# Space-fixed to body-fixed transformation for atom–diatom motion

## Conventions

An atom collides with a rigid diatom of rotational constant $b$ on a single potential surface. Electronic angular momentum, spins and exchange of atoms are left out. The unit vector $\hat{\mathbf r}$ lies along the diatom axis, $\mathbf R$ runs from the diatom's centre of mass to the atom, and $\gamma$ is the angle between them. With the reduced mass $\mu$ of the collision,

$$H=-\frac{\hbar^2}{2\mu R}\frac{\partial^2}{\partial R^2}R+\frac{\hbar^2\,\mathbf l^2}{2\mu R^2}+b\,\mathbf j^2+V(R,\gamma).\tag{1}$$

Angular momenta are in units of $\hbar$: $\mathbf j$ acts on $\hat{\mathbf r}$, $\mathbf l$ acts on $\hat{\mathbf R}$, and $\mathbf J=\mathbf j+\mathbf l$. Spherical harmonics and Clebsch–Gordan coefficients have Condon–Shortley phases, and the ladder coefficients are

$$\lambda_\pm(j,m)=\sqrt{j(j+1)-m(m\pm1)}.$$

Rotations are active, with $D^J_{M\Omega}(\alpha,\beta,\psi)=\langle JM|e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\psi J_z}|J\Omega\rangle$.

The **space-fixed** basis is

$$|jlJM\rangle_S=\sum_{m,m_l}\langle jm\,l\,m_l|JM\rangle\,Y_{jm}(\hat{\mathbf r})\,Y_{lm_l}(\hat{\mathbf R}).\tag{2}$$

Let $(\theta,\phi)$ be the polar angles of $\hat{\mathbf R}$. The rotation $g=(\phi,\theta,0)$ carries $\hat{\mathbf z}$ into $\hat{\mathbf R}$ and defines the body frame. In that frame the diatom has the direction $g^{-1}\hat{\mathbf r}$, with polar angles $(\gamma,\chi)$. The **body-fixed** basis is

$$|j\Omega JM\rangle_B=N_J\,D^{J*}_{M\Omega}(g)\,Y_{j\Omega}(\gamma,\chi),\qquad N_J=\sqrt{\frac{2J+1}{4\pi}}.\tag{3}$$

Here $\Omega$ is the projection of $\mathbf j$ on $\hat{\mathbf R}$. Since $\mathbf l\cdot\hat{\mathbf R}=0$, it is also the projection of $\mathbf J$. With $n=\min(j,J)$, the ranges $|\Omega|\le n$ and $|J-j|\le l\le J+j$ each contain $2n+1$ values.

## Statement

**Transformation.** The two bases are orthonormal and are connected by a real orthogonal matrix that is independent of $M$:

$$|jlJM\rangle_S=\sum_{\Omega=-n}^{n}U_{\Omega l}\,|j\Omega JM\rangle_B,\qquad U_{\Omega l}=\sqrt{\frac{2l+1}{2J+1}}\,\langle j\Omega\,l\,0|J\Omega\rangle.\tag{4}$$

**Potential.** In the body-fixed basis $V$ is diagonal in $\Omega$, with elements independent of $J$ and $M$:

$${}_B\langle j'\Omega'JM|V|j\Omega JM\rangle_B=\delta_{\Omega'\Omega}\,2\pi\int_0^\pi Y_{j'\Omega}(\gamma,0)\,V(R,\gamma)\,Y_{j\Omega}(\gamma,0)\sin\gamma\,d\gamma.\tag{5}$$

**Orbital angular momentum.** The operator $\mathbf l^2$ is diagonal in $j$, and its matrix $\Lambda$ in $\Omega$ is symmetric and tridiagonal:

$$\Lambda_{\Omega\Omega}=J(J+1)+j(j+1)-2\Omega^2,\qquad \Lambda_{\Omega\pm1,\Omega}=-\lambda_\pm(J,\Omega)\,\lambda_\pm(j,\Omega).\tag{6}$$

Its eigenvalues are $l(l+1)$ with $l=|J-j|,\dots,J+j$, and its eigenvectors are the columns of $U$.

In the Hamiltonian (1), therefore, the potential changes $j$ at fixed $\Omega$, while the off-diagonal (Coriolis) part of $\mathbf l^2$ changes $\Omega$ by one unit at fixed $j$.

## First derivation: finite rotations and recoupling

**Rotating the harmonics.** The transformation law of spherical harmonics, together with $Y_{lm}(\hat{\mathbf z})=\delta_{m0}\sqrt{(2l+1)/4\pi}$, gives

$$Y_{jm}(\hat{\mathbf r})=\sum_\Omega D^{j*}_{m\Omega}(g)\,Y_{j\Omega}(\gamma,\chi),\qquad Y_{lm_l}(\hat{\mathbf R})=\sqrt{\frac{2l+1}{4\pi}}\,D^{l*}_{m_l0}(g).$$

Substitution in (2) produces products of two rotation matrices with the same argument. These are reduced by the Clebsch–Gordan series,

$$D^j_{m\Omega}D^l_{m_l0}=\sum_{J'}\langle jm\,l\,m_l|J'M\rangle\langle j\Omega\,l\,0|J'\Omega\rangle\,D^{J'}_{M\Omega},\qquad M=m+m_l.$$

The coefficients are real, so the series also holds for the complex conjugates. Multiplying by $\langle jm\,l\,m_l|JM\rangle$ and summing over $m$ and $m_l$ selects $J'=J$ by orthogonality. Hence

$$|jlJM\rangle_S=\sqrt{\frac{2l+1}{4\pi}}\sum_\Omega\langle j\Omega\,l\,0|J\Omega\rangle\,D^{J*}_{M\Omega}(g)\,Y_{j\Omega}(\gamma,\chi).$$

Comparison with (3) gives (4).

**The potential.** A rotation preserves solid angle, so at fixed $\hat{\mathbf R}$ the measure $d\hat{\mathbf r}$ equals $\sin\gamma\,d\gamma\,d\chi$. Because $V$ does not depend on $\chi$, the integral over $\chi$ is

$$\int_0^{2\pi}e^{i(\Omega-\Omega')\chi}\,d\chi=2\pi\,\delta_{\Omega'\Omega}.$$

The integral over $\hat{\mathbf R}$ is then $\int|D^J_{M\Omega}|^2\,d\hat{\mathbf R}=4\pi/(2J+1)$, which cancels $N_J^2$. What remains is (5). Setting $V=1$ proves that the functions (3) of given $J$ and $M$ are orthonormal.

**Orthogonality of $U$.** The symmetry of the Clebsch–Gordan coefficients under exchange of $l$ and $J$ absorbs the square root in (4):

$$U_{\Omega l}=(-1)^{j-\Omega}\,\langle J\Omega\;j,-\Omega|l\,0\rangle.\tag{7}$$

Introduce two commuting auxiliary angular momenta, $\mathbf K_1$ of magnitude $J$ and $\mathbf K_2$ of magnitude $j$. Their states of zero total projection have the orthonormal basis

$$|e_\Omega\rangle=(-1)^{j-\Omega}\,|J,\Omega\rangle\,|j,-\Omega\rangle.$$

By (7), the coupled states $|l\,0\rangle$, a second orthonormal basis of the same space, are $\sum_\Omega U_{\Omega l}|e_\Omega\rangle$. The real matrix $U$ is therefore orthogonal.

**The matrix of $\mathbf l^2$.** The states (2) are eigenstates of $\mathbf l^2$, so inversion of (4) gives

$$\Lambda_{\Omega'\Omega}=\sum_l U_{\Omega'l}\;l(l+1)\;U_{\Omega l}=\langle e_{\Omega'}|(\mathbf K_1+\mathbf K_2)^2|e_\Omega\rangle.$$

The first equality fixes the eigenvalues and eigenvectors. The second allows the sum to be evaluated from

$$(\mathbf K_1+\mathbf K_2)^2=\mathbf K_1^2+\mathbf K_2^2+2K_{1z}K_{2z}+K_{1+}K_{2-}+K_{1-}K_{2+}.$$

The first three terms give $J(J+1)+j(j+1)-2\Omega^2$. The last two change $\Omega$ into $\Omega\pm1$ with the factor $\lambda_\pm(J,\Omega)\lambda_\mp(j,-\Omega)$, and $\lambda_\mp(j,-\Omega)=\lambda_\pm(j,\Omega)$. Neighbouring states $|e_\Omega\rangle$ carry opposite phases, which supplies the minus sign. This proves (6).

## Second derivation: ladder operators and values on the axis

**Axial amplitudes.** Call a set of smooth functions $\Psi_M(\hat{\mathbf R},\hat{\mathbf r})$, $M=-J,\dots,J$, a multiplet if

$$J_z\Psi_M=M\Psi_M,\qquad J_\pm\Psi_M=\lambda_\pm(J,M)\Psi_{M\pm1},\qquad \mathbf j^2\Psi_M=j(j+1)\Psi_M.$$

All operator components here are space-fixed. A rotation about the $z$ axis leaves the point $\hat{\mathbf R}=\hat{\mathbf z}$ in place, so $l_z\Psi_M$ vanishes there. At that point the member with $M=\Omega$ is thus an eigenfunction of $j_z$ with eigenvalue $\Omega$:

$$\Psi_\Omega(\hat{\mathbf z},\hat{\mathbf r})=N_J\,a_\Omega\,Y_{j\Omega}(\hat{\mathbf r}).\tag{8}$$

This defines $2n+1$ amplitudes $a_\Omega$; we put $a_\Omega=0$ for $|\Omega|>n$.

**Scalar products.** Take two multiplets with the same $J$, with rotor quantum numbers $j'$ and $j$, and a function $f(\gamma)$. Since $f$ commutes with $\mathbf J$, the element $\langle\Psi'_M|f|\Psi_M\rangle$ is independent of $M$ and equals its average over $M$.

A common rotation of both vectors mixes the members of each multiplet by the same unitary matrix. The quantity $\sum_M\int\Psi_M'^*f\,\Psi_M\,d\hat{\mathbf r}$ is therefore independent of $\hat{\mathbf R}$, and its integral over $\hat{\mathbf R}$ is $4\pi$ times its value at $\hat{\mathbf z}$. With (8),

$$\langle\Psi'_M|f|\Psi_M\rangle=\sum_\Omega a_\Omega'^*\,a_\Omega\int Y^*_{j'\Omega}(\hat{\mathbf r})\,f(\gamma)\,Y_{j\Omega}(\hat{\mathbf r})\,d\hat{\mathbf r},\tag{9}$$

where $\gamma$ is now the polar angle of $\hat{\mathbf r}$. For $f=1$ the right side is $\delta_{j'j}\sum_\Omega a_\Omega'^*a_\Omega$. Two multiplets with the same $j$, $J$ and amplitudes consequently coincide, since their difference has zero norm.

**The body-fixed functions.** Write (3) as $N_JD^{J*}_{M\Omega}(g)\,Y_{j\Omega}(g^{-1}\hat{\mathbf r})$. A third Euler angle $\psi$ in $g$ multiplies the two factors by $e^{i\Omega\psi}$ and $e^{-i\Omega\psi}$. Any rotation taking $\hat{\mathbf z}$ to $\hat{\mathbf R}$ thus gives the same function, which is smooth in both directions.

A common rotation $h$ replaces $g$ by $hg$ and leaves $g^{-1}\hat{\mathbf r}$ unchanged. By the group property $D(hg)=D(h)D(g)$, the functions (3) form a multiplet. On the axis $g$ may be taken as the identity, so its amplitudes are $a_{\Omega'}=\delta_{\Omega'\Omega}$.

It follows that the amplitudes of any multiplet are its expansion coefficients in the body-fixed basis. Equation (9) with $f=1$ proves that this basis is orthonormal, and with $f=V$ it gives (5).

**The transformation.** Put $\hat{\mathbf R}=\hat{\mathbf z}$ and $M=\Omega$ in (2). The terms with $m_l\ne0$ vanish, leaving

$$\sqrt{\frac{2l+1}{4\pi}}\,\langle j\Omega\,l\,0|J\Omega\rangle\,Y_{j\Omega}(\hat{\mathbf r}).$$

Comparison with (8) gives $a_\Omega=U_{\Omega l}$, which is (4). The states (2) are orthonormal, so by (9) the columns of the square matrix $U$ are orthonormal.

**The matrix of $\mathbf l^2$.** Each Cartesian component of $\mathbf J$ commutes with the same component of $\mathbf j$. Squaring $\mathbf l=\mathbf J-\mathbf j$ therefore gives

$$\mathbf l^2=\mathbf J^2+\mathbf j^2-2j_zJ_z-j_-J_+-j_+J_-.$$

Since $\mathbf l^2$ commutes with $\mathbf J$ and $\mathbf j^2$, the functions $\mathbf l^2\Psi_M$ form a multiplet, whose amplitudes are $(\Lambda a)_\Omega$.

In each product the component of $\mathbf J$ acts first, and its action is known from the definition of a multiplet. The component of $\mathbf j$ does not act on $\hat{\mathbf R}$, so it can be applied after setting $\hat{\mathbf R}=\hat{\mathbf z}$:

$$\left.j_\mp J_\pm\Psi_\Omega\right|_{\hat{\mathbf z}}=N_J\,\lambda_\pm(J,\Omega)\,\lambda_\mp(j,\Omega\pm1)\,a_{\Omega\pm1}\,Y_{j\Omega}.$$

With $\lambda_\mp(j,\Omega\pm1)=\lambda_\pm(j,\Omega)$, this yields

$$(\Lambda a)_\Omega=\left[J(J+1)+j(j+1)-2\Omega^2\right]a_\Omega-\sum_\pm\lambda_\pm(J,\Omega)\,\lambda_\pm(j,\Omega)\,a_{\Omega\pm1}.$$

This is the symmetric matrix (6). The $2n+1$ multiplets (2) have $\mathbf l^2=l(l+1)$, so their amplitudes $U_{\Omega l}$ form a complete set of eigenvectors.

## What each route assumes

**Both routes** use the bases (2) and (3), integer angular momenta, and a body axis along $\mathbf R$. Equations (4) and (6) make no reference to the potential. Equation (5) requires that $V$ be invariant under a common rotation of both vectors. The bond length enters neither proof, so (4)–(6) also hold at each bond length of a vibrating diatom.

**The first route** takes as known the transformation law of harmonics, the Clebsch–Gordan series, the normalisation integral of the rotation matrices and the symmetry (7). It starts from the spectrum of $\mathbf l^2$ and constructs the matrix. The negative off-diagonal sign comes from the phase in (7).

**The second route** takes as known the ladder relations, the unitarity and group property of rotations, and the values of the harmonics on the axis. It requires smoothness at $\hat{\mathbf R}=\hat{\mathbf z}$. It obtains the matrix (6) without any Clebsch–Gordan coefficient, and the negative sign comes from $\mathbf l=\mathbf J-\mathbf j$.

**The phases** are part of the premises. Multiplying (3) by $(-1)^\Omega$ reverses the off-diagonal sign in (6) and leaves the eigenvalues unchanged. Coupling in the order $l,j$ in (2) multiplies $U_{\Omega l}$ by $(-1)^{j+l-J}$.

## Example: H + H₂, $j=0\to2$ at $J=1$

For a homonuclear diatom $V$ is even in $\cos\gamma$. Take the model $V=V_0(R)+V_2(R)P_2(\cos\gamma)$. The entrance state has $j=0$ and $l=1$, and conservation of the parity $(-1)^{j+l}$ restricts the $j=2$ states to $l=1$ and $l=3$.

For $j=2$, let $|u_0\rangle$ be the body-fixed state with $\Omega=0$, and $|u_1\rangle$ the sum of those with $\Omega=\pm1$ divided by $\sqrt2$. Equation (4) gives

$$|l=1\rangle=-\sqrt{\tfrac25}\,|u_0\rangle-\sqrt{\tfrac35}\,|u_1\rangle,\qquad |l=3\rangle=\sqrt{\tfrac35}\,|u_0\rangle-\sqrt{\tfrac25}\,|u_1\rangle.$$

In the basis $u_0,u_1$, equations (6) and (5) give

$$\Lambda=\begin{pmatrix}8&-2\sqrt6\\-2\sqrt6&6\end{pmatrix},\qquad P_2=\begin{pmatrix}2/7&0\\0&1/7\end{pmatrix}.$$

The eigenvalues of $\Lambda$ are 2 and 12. The entrance state couples to $u_0$ with strength $V_2/\sqrt5$ and has no element with $u_1$. In the space-fixed basis this one coupling becomes two, $-\sqrt2\,V_2/5$ for $l=1$ and $\sqrt3\,V_2/5$ for $l=3$.

At fixed $R$, the $j=2$ block of the angular part of (1) is $\varepsilon\Lambda+V_2P_2$ plus a multiple of the unit matrix, where $\varepsilon=\hbar^2/2\mu R^2$. The upper eigenvector of this block contains $u_1$ with the weight

$$w=\frac12\left[1-\frac{\Delta}{\sqrt{\Delta^2+(4\sqrt6\,\varepsilon)^2}}\right],\qquad \Delta=2\varepsilon+\frac{V_2}{7}.$$

Take $m_{\rm H}$ = 1.008 amu and $\mu=2m_{\rm H}/3$. For $V_2=Ae^{-R/d}$, with the assumed model parameters $A$ = 20 eV and $d$ = 0.4 Å, the model gives:

| $R$ (Å) | $\varepsilon$ (meV) | $V_2$ (meV) | $w$ |
|---|---|---|---|
| 1.5 | 1.38 | 470 | 0.00911 |
| 2.5 | 0.498 | 38.6 | 0.0998 |
| 4 | 0.194 | 0.908 | 0.369 |

For $V_2/\varepsilon\to\infty$ the weight tends to zero, and the eigenvector becomes the body-fixed state $\Omega=0$. For $V_2/\varepsilon\to0$ the weight tends to $2/5$, and the eigenvector becomes the space-fixed state $l=3$.

The passage of the upper eigenvector between these two limits is shown against $R$, for $A$ = 20 eV and $d$ = 0.4 Å, by its weight $w$ of $u_1$ and its weight of $|l=1\rangle$, which measure its departure from the states $\Omega=0$ and $l=3$ respectively. As $R$ grows, $w$ rises from nearly zero towards $2/5$, while the weight of $|l=1\rangle$ falls towards zero. The body-fixed state is the better approximation inside the crossing of the two curves, and the space-fixed state outside it.

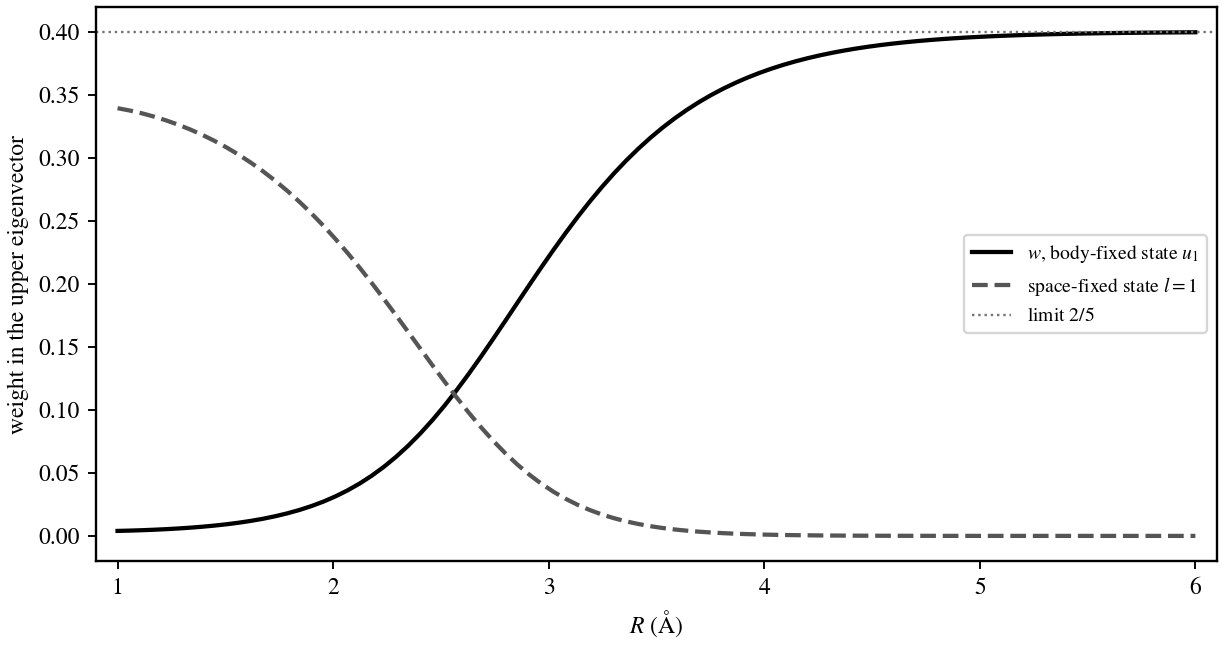

